\section*{Humidity at which the hydroxide overtakes the molybdenum oxide trimer}

\paragraph{Statement.}
Solid $\mathrm{MoO_3}$ of unit activity is in equilibrium with an ideal gas that contains molybdenum as $\mathrm{(MoO_3)_3}$ and $\mathrm{MoO_2(OH)_2}$:
\begin{equation}
3\,\mathrm{MoO_3(s)} \rightleftharpoons \mathrm{(MoO_3)_3(g)}, \qquad p_3 = K_3 ,
\end{equation}
\begin{equation}
\mathrm{MoO_3(s)} + \mathrm{H_2O(g)} \rightleftharpoons \mathrm{MoO_2(OH)_2(g)}, \qquad p_1 = K_1 p_w .
\end{equation}
Here $K_3$ is a pressure, $K_1$ is a pure number, and $p_w$ is the partial pressure of water at equilibrium. The hydroxide holds more than half of the molybdenum atoms in the gas if and only if
\begin{equation}
p_w > p^* = \frac{3K_3}{K_1} .
\end{equation}

\paragraph{Three-state model.}
A cell of volume $v$ at temperature $T$ exchanges molecules with the solid and the humid gas. It holds at most one molybdenum-bearing molecule, so it is empty, holds one trimer, or holds one hydroxide. The statistical weights are $1$, $z_3$ and $z_1$, with
\begin{equation}
z_3 = \frac{K_3 v}{k_B T}, \qquad z_1 = \frac{K_1 p_w v}{k_B T} .
\end{equation}
These are the ideal-gas weights $z^n/n!$ for $n=0$ and $n=1$. Water and air in the cell are ideal and multiply all three weights by the same factor, which cancels.

\paragraph{Proof in the model.}
The sum of weights is $\Xi_1 = 1+z_3+z_1$, and the probabilities of the occupied states are $P_3=z_3/\Xi_1$ and $P_1=z_1/\Xi_1$. A trimer carries three molybdenum atoms and a hydroxide carries one. The hydroxide's share of the atoms is therefore
\begin{equation}
h = \frac{P_1}{3P_3+P_1} = \frac{z_1}{3z_3+z_1} = \frac{p_w}{p_w+p^*} .
\end{equation}
Since $p^*>0$, $h>1/2$ is equivalent to $p_w>p^*$. At $p^*$ there are three hydroxide molecules per trimer on average; equal numbers of molecules occur at $p^*/3$.

\paragraph{Comparison with the general statement.}
Let the cell hold up to $N$ such molecules. The binomial theorem gives
\begin{equation}
\Xi_N=\sum_{n_3+n_1\le N}\frac{z_3^{n_3}z_1^{n_1}}{n_3!\,n_1!}
=\sum_{k=0}^{N}\frac{(z_3+z_1)^k}{k!},
\end{equation}
\begin{equation}
\langle n_i\rangle = z_i\frac{\partial \ln\Xi_N}{\partial z_i}
= z_i\,\frac{\Xi_{N-1}}{\Xi_N}, \qquad i=1,3 .
\end{equation}
The factor $\Xi_{N-1}/\Xi_N$ is common to both species, so $h$ is the same for every $N\ge 1$. As $N\to\infty$ it tends to 1, and $\langle n_i\rangle=z_i=p_i v/(k_BT)$ is the ideal gas of the statement.

\paragraph{Numbers.}
For a film annealed at $800\,\mathrm{K}$, the model takes the assumed values $K_3=0.004\,\mathrm{Pa}$ and $K_1=0.001\,\%$, and a cubic cell of assumed edge $1000\,\mathrm{nm}$. The threshold is $p^*=1200\,\mathrm{Pa}$. The table gives mean molecule numbers at this pressure and at $p_w=2000\,\mathrm{Pa}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Model & $p_w$ (Pa) & $\langle n_3\rangle$ & $\langle n_1\rangle$ & $h$ \\
\hline
Three states & 1200 & 0.148 & 0.444 & 0.500 \\
Ideal gas & 1200 & 0.362 & 1.09 & 0.500 \\
Three states & 2000 & 0.114 & 0.571 & 0.625 \\
Ideal gas & 2000 & 0.362 & 1.81 & 0.625 \\
\hline
\end{tabular}
\end{center}

The single-occupancy limit lowers both mean numbers by the same factor and leaves the share unchanged. At the higher humidity the hydroxide carries the majority of the molybdenum in both models.

The three-state model and the ideal gas are compared in the figure through the mean numbers of molybdenum atoms in the cell, $3\langle n_3\rangle$ in trimers and $\langle n_1\rangle$ in hydroxide, as functions of $p_w$ at $800\,\mathrm{K}$, with $K_3=0.004\,\mathrm{Pa}$, $K_1=0.001\,\%$ and a cell edge of $1000\,\mathrm{nm}$. In each model the hydroxide overtakes the trimer at the same pressure, $p^*=1200\,\mathrm{Pa}$. The trimer's number stays constant in the ideal gas but falls with humidity in the three-state model, where the hydroxide competes for the single place.

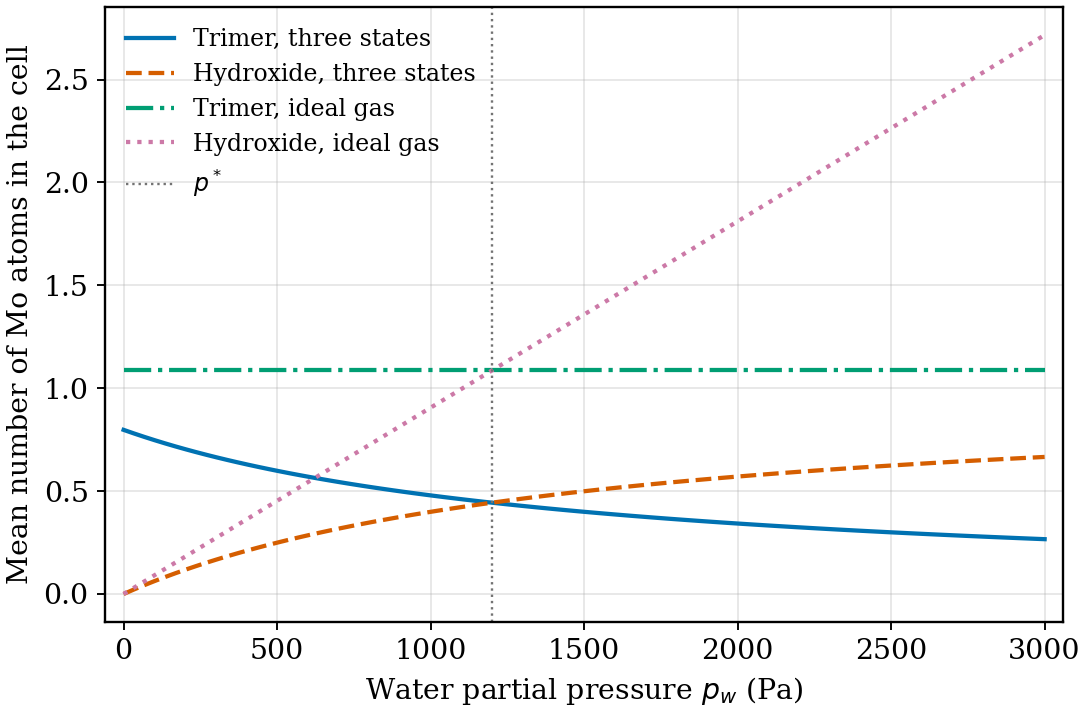

